# Alloy composition at which the first oxide changes, inferred from onset potentials

An alloy of A and B, with mole fraction $x$ of A, is held at temperature $T$ in an ideal gas of oxygen pressure $p$. The oxygen potential is $\mu=RT\ln(p/p^\circ)$ per mole of O₂, with $p^\circ=1$ bar. The *first oxide* is the one that becomes stable at the lower $\mu$.

## Premises

- The alloy is uniform, unstrained and in internal equilibrium, and it dissolves no oxygen.
- It is a regular solution at all compositions, with molar mixing Gibbs energy $RT[x\ln x+(1-x)\ln(1-x)]+\Omega x(1-x)$ and $\Omega<2RT$. Referred to the pure solids, the activities are
$$a_A=x\,e^{\Omega(1-x)^2/RT},\qquad a_B=(1-x)\,e^{\Omega x^2/RT}.$$
- The oxides $\mathrm{AO}_m$ and $\mathrm{BO}_n$ are pure solids. The model contains no other oxide, solid or gaseous, and no interface energy.
- $g_A$ is the standard Gibbs energy of $\frac2m\mathrm A+\mathrm O_2\to\frac2m\mathrm{AO}_m$, and $g_B$ is the corresponding quantity for $\mathrm{BO}_n$.

The abbreviations $z=\ln[x/(1-x)]$ and $C(x)=RT-2\Omega x(1-x)$ are used throughout.

## Statement

**Crossover.** The two oxides become stable at the onset potentials
$$\mu_A=g_A-\frac2m RT\ln a_A,\qquad \mu_B=g_B-\frac2n RT\ln a_B.\tag{1}$$
They start together at a single composition $x^*$, where
$$\frac{a_A^{1/m}}{a_B^{1/n}}=\exp\frac{g_A-g_B}{2RT}.\tag{2}$$
For $x>x^*$ the first oxide is $\mathrm{AO}_m$, and for $x<x^*$ it is $\mathrm{BO}_n$. For two dioxides, $m=n=2$, this condition reads
$$RTz^*+\Omega v=g_A-g_B,\qquad v=1-2x^*.\tag{3}$$

**Inversion.** Take $m=n=2$. Let $\mu_0$ be the onset reading on pure B, and let $\mu_i$ be readings of the onset of the oxide of A at $N\ge2$ different compositions $x_i$. Define
$$y_i=\mu_i+RT\ln x_i,\qquad u_i=(1-x_i)^2,\qquad S=\sum_i(u_i-\bar u)^2,$$
where a bar denotes the mean over the $N$ readings. The least-squares parameters are
$$\Omega=-\frac1S\sum_i(u_i-\bar u)\,y_i,\qquad g_A=\bar y+\Omega\bar u,\qquad g_B=\mu_0.\tag{4}$$

**Errors.** An error is the value used minus the true value. Let $\delta\mu_i$ and $\delta\mu_0$ be the errors of the readings, $\varepsilon_i$ that of $z$ for sample $i$, and $\delta T$ that of the common temperature. To first order, with $C^*=C(x^*)$ and $C_i=C(x_i)$,
$$C^*\delta z^*=\sum_i w_i\big[\delta\mu_i+(1-x_i)C_i\,\varepsilon_i\big]-\delta\mu_0+R\Big(\sum_i w_i\ln x_i-z^*\Big)\delta T,\tag{5}$$
$$w_i=\frac1N+\frac{(u_i-\bar u)(v-\bar u)}{S}.$$

## Problem

Model Si–Ge films (A = Si, B = Ge) form SiO₂ and GeO₂ at 1000 K. The onset potentials below are made up for the exercise and rounded as data are, so everything inferred from them belongs to the model film.

| Sample | Si fraction $x$ | Onset potential (kJ/mol) |
|---|---|---|
| 0 | 0 | −390.2 |
| 1 | 0.05 | −709.4 |
| 2 | 0.20 | −720.1 |
| 3 | 0.40 | −723.9 |
| 4 | 0.70 | −727.7 |
| 5 | 1.00 | −729.9 |

Each reading has a standard uncertainty $\sigma$ of 0.3 kJ/mol. The Si:Ge ratio of each alloy has a relative standard uncertainty $\eta$ of 0.02, which is the standard deviation of $\varepsilon_i$. The temperature has a standard uncertainty $\sigma_T$ of 2 K. All these errors are independent and have zero mean.

Find $g_A$, $g_B$, $\Omega$ and the composition at which the first oxide changes, with its uncertainty.

## Answer

With uncertainties from the potential readings alone, the parameters are:

| Parameter | Value (kJ/mol) |
|---|---|
| $g_A$ (SiO₂) | -730.0 ± 0.2 |
| $g_B$ (GeO₂) | -390.2 ± 0.3 |
| $\Omega$ | 4.9 ± 0.4 |

With all three sources of error, $z^*$ is -41.46 ± 0.09. The crossover lies at a Si fraction $x^*$ of 9.9 × 10⁻¹⁹, and one standard uncertainty in $z^*$ spans the range from 9.0 × 10⁻¹⁹ to 1.1 × 10⁻¹⁸. At higher Si fractions SiO₂ forms first.

The crossover is the composition at which the two onset potentials (1) are equal, and the plot shows both against $x$ at 1000 K with the fitted $g_A$, $g_B$ and $\Omega$. The lower curve gives the first oxide: as the alloy is diluted, $\mu_A$ rises by 19.1 kJ/mol per decade of $x$ until it meets $\mu_B$, which stays practically at $g_B$. The crossing lies about 17 decades below the most dilute alloy measured, so $x^*$ is an extrapolation that rests on the regular-solution premise.

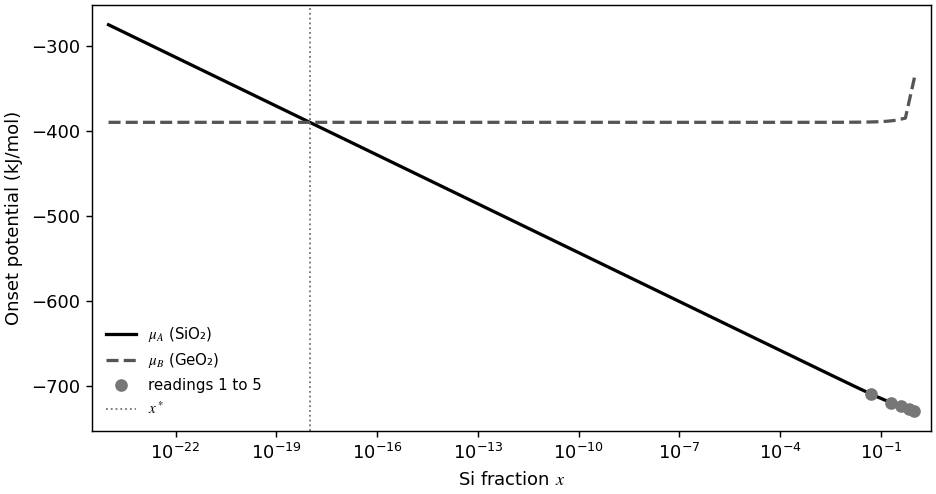

## Proof of the crossover condition

Converting $d\xi$ moles of A from the alloy into $\mathrm{AO}_m$ consumes $\frac m2d\xi$ moles of O₂. The Gibbs energy changes by
$$dG=\Big[\frac m2(g_A-\mu)-RT\ln a_A\Big]d\xi=\frac m2(\mu_A-\mu)\,d\xi.$$
The oxide therefore forms when $\mu>\mu_A$. The same argument for B completes (1). Setting $\mu_A=\mu_B$ gives
$$\frac1m\ln a_A-\frac1n\ln a_B=\frac{g_A-g_B}{2RT},$$
which is (2). For $m=n=2$, inserting the activities and using $(1-x)^2-x^2=1-2x$ gives (3).

The slopes of the two onset curves are
$$\frac{d\mu_A}{dx}=-\frac{2C(x)}{mx},\qquad \frac{d\mu_B}{dx}=\frac{2C(x)}{n(1-x)}.\tag{6}$$
Since $x(1-x)\le\frac14$ and $\Omega<2RT$, $C$ is positive. The difference $\mu_A-\mu_B$ thus falls monotonically, from $+\infty$ as $x\to0$ to $-\infty$ as $x\to1$. It has one zero, and on the A-rich side of that zero $\mu_A$ is the lower onset.

## Proof of the inversion

Pure B has $a_B=1$, so its reading gives $g_B$. By (6), $\mu_B$ rises from $g_B$ as $x$ increases. A true onset potential below $g_B$ must therefore belong to the oxide of A. The highest of readings 1 to 5 lies 319.2 kJ/mol below $\mu_0$. This gap is more than a hundred times the reading uncertainty $\sigma$, so all five mark the onset of SiO₂.

For these samples (1) becomes the straight line $y=g_A-\Omega u$. Minimising $\sum_i r_i^2$, with residuals $r_i=y_i-g_A+\Omega u_i$, requires $\sum_i r_i=0$ and $\sum_i u_ir_i=0$. The first condition gives $g_A=\bar y+\Omega\bar u$. Inserting this in the second gives $\Omega$ as in (4).

| Sample | $u_i$ | $y_i$ (kJ/mol) | $r_i$ (kJ/mol) | $w_i$ |
|---|---|---|---|---|
| 1 | 0.9025 | -734.31 | 0.14 | 0.734 |
| 2 | 0.6400 | -733.48 | -0.32 | 0.456 |
| 3 | 0.3600 | -731.52 | 0.27 | 0.159 |
| 4 | 0.0900 | -730.67 | -0.21 | -0.127 |
| 5 | 0 | -729.90 | 0.12 | -0.222 |

Here $\bar u$ is 0.3985 and $S$ is 0.5678. The sum $\chi^2=\sum_i r_i^2/\sigma^2$ is 2.8 for 3 degrees of freedom. The fitted ratio $\Omega/2RT$ is 0.30, which satisfies the premise $\Omega<2RT$.

Equation (3) can be written $z^*=(g_A-g_B-\Omega)/RT+2\Omega x^*/RT$. At its root the last term is 1.2 × 10⁻¹⁸, and $z^*-\ln x^*=-\ln(1-x^*)$ is of the order of $x^*$. Dropping these two terms leaves
$$x^*\simeq\exp\frac{g_A-g_B-\Omega}{RT}.$$

## Proof of the error formulas

Consider the reading errors first. By (4), $\bar y$ and $\Omega$ are linear in the readings, with variances $\sigma^2/N$ and $\sigma^2/S$. They are uncorrelated because $\sum_i(u_i-\bar u)=0$. Hence
$$\operatorname{var}\Omega=\frac{\sigma^2}{S},\qquad \operatorname{var}g_A=\sigma^2\Big(\frac1N+\frac{\bar u^2}{S}\Big),\qquad \operatorname{cov}(g_A,\Omega)=\frac{\sigma^2\bar u}{S}.$$
These give the parameter uncertainties in the answer and a correlation coefficient of 0.76 between $g_A$ and $\Omega$.

Next vary (3), using $dx=x(1-x)\,dz$:
$$C^*\delta z^*+Rz^*\delta T=\delta g_A-v\,\delta\Omega-\delta g_B.$$
By (4), $\delta g_A-v\,\delta\Omega=\sum_i w_i\,\delta y_i$ and $\delta g_B=\delta\mu_0$. Three terms make up $\delta y_i$:

- The reading contributes $\delta\mu_i$.
- The temperature contributes $R\ln x_i\,\delta T$, through the definition of $y_i$.
- A sample assigned $z_i$ really has $z_i-\varepsilon_i$. By (6), $d\mu_A/dz=-(1-x)C$, so its reading exceeds the onset potential at the assigned composition by $(1-x_i)C_i\varepsilon_i$.

Their sum gives (5). The weights obey $\sum_i w_i=1$ and $\sum_i w_i^2=1/N+(v-\bar u)^2/S$. The independent contributions to the standard uncertainty of $z^*$ follow, and they add in quadrature:

| Source | Formula | Value |
|---|---|---|
| Readings | $\dfrac{\sigma}{C^*}\sqrt{1+\dfrac1N+\dfrac{(v-\bar u)^2}{S}}$ | 0.049 |
| Compositions | $\dfrac{\eta}{C^*}\sqrt{\sum_i w_i^2(1-x_i)^2C_i^2}$ | 0.015 |
| Temperature | $\dfrac{R\sigma_T}{C^*}\left\lvert\sum_i w_i\ln x_i-z^*\right\rvert$ | 0.077 |
| Total | root of the sum of squares | 0.092 |

Since $\delta x^*/x^*=(1-x^*)\,\delta z^*$, these values are also the first-order relative uncertainties of the small fraction $x^*$.

## Consequences

An offset common to all six readings shifts $g_A$ and $g_B$ equally and leaves $\Omega$ and $x^*$ unchanged, because the weights sum to 1.

The temperature gives the largest contribution. It would equal that of the readings at a $\sigma_T$ of 1.3 K. Further alloy readings cannot bring the contribution of the readings below $\sigma/C^*$, here 0.036, which comes from the single reading on pure Ge.

A film with an assumed atom density of 5 × 10²² cm⁻³, an assumed thickness of 20 nm and an assumed area of 1 cm² holds 1.0 × 10¹⁷ atoms. The fraction $x^*$ then corresponds to 0.099 Si atoms in the whole film, and the count stays below one when $z^*$ is raised by three standard uncertainties. Every Si-containing composition of this model film therefore lies on the side where SiO₂ forms first.